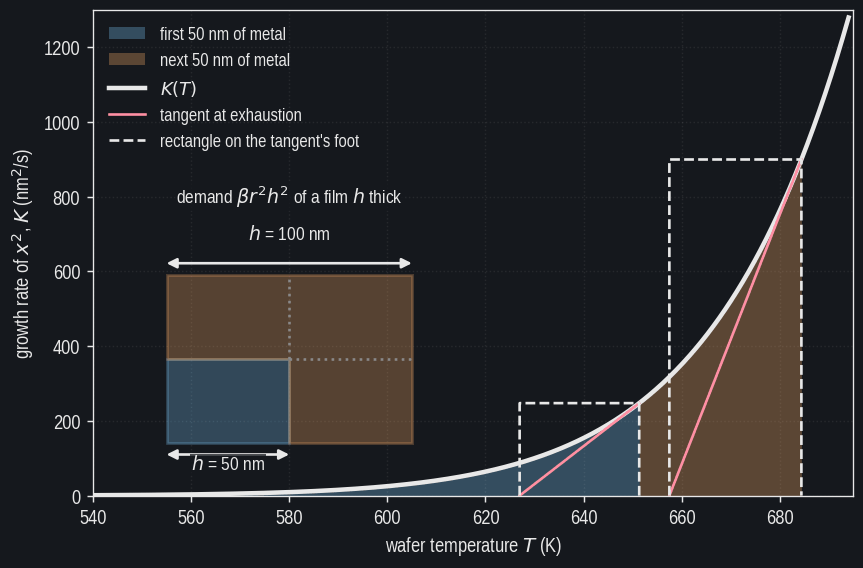

The plot shows how a temperature ramp uses up a metal film on silicon. The model is diffusion-limited growth of a single silicide of thickness $x$, with rough parameters for nickel forming Ni$_2$Si and a ramp rate $\beta$ = 1 K/s.

**1. Match areas.** Over a ramp, $\int K\,dT$ is the growth of $x^2$ multiplied by $\beta$. The metal runs out when this area reaches $\beta r^2h^2$, where $h$ is the metal thickness and $r$ = 1.5 the silicide made per unit of metal. The inset tiles are drawn to the scale of the axes: the blue tile, 25 K by 225 nm²/s, has the area of the blue region under the curve.

**2. Replace the integral.** At the blue region's right edge, follow the pink tangent down to its foot. For an Arrhenius rate with activation energy $E$, the foot lies $k_{\mathrm B}T^2/E$ to the left. The dashed rectangle on this base is the leading approximation to the area. By eye it is 24 K × 250 nm²/s = 6000 nm² K/s, against a demand of 5625.

**3. Turn the excess into kelvin.** A solver that uses the rectangle reaches the demand too early. Divide the surplus by the height: 375/250 = 1.5 K. The steep rate makes a 7% area error nearly harmless.

**4. Change the settings.**

- **Thickness $h$:** doubling it quadruples the tile. For a locally exponential rate, this costs about $\ln 4 \approx 1.4$ tangent bases in temperature. Test that against the distance between the two shaded regions' right edges.
- **Ramp rate $\beta$:** quadrupling it at 50 nm demands the same large tile, so exhaustion moves to the orange region's right edge. The curve stays put.
- **Activation energy $E$:** raising it with $K$ held fixed at the old endpoint pulls the tangent's foot closer. The area shrinks, and the ramp must go hotter.

The base divided by $\beta$ is also a time: roughly how long an anneal at the final temperature would take to consume the same film.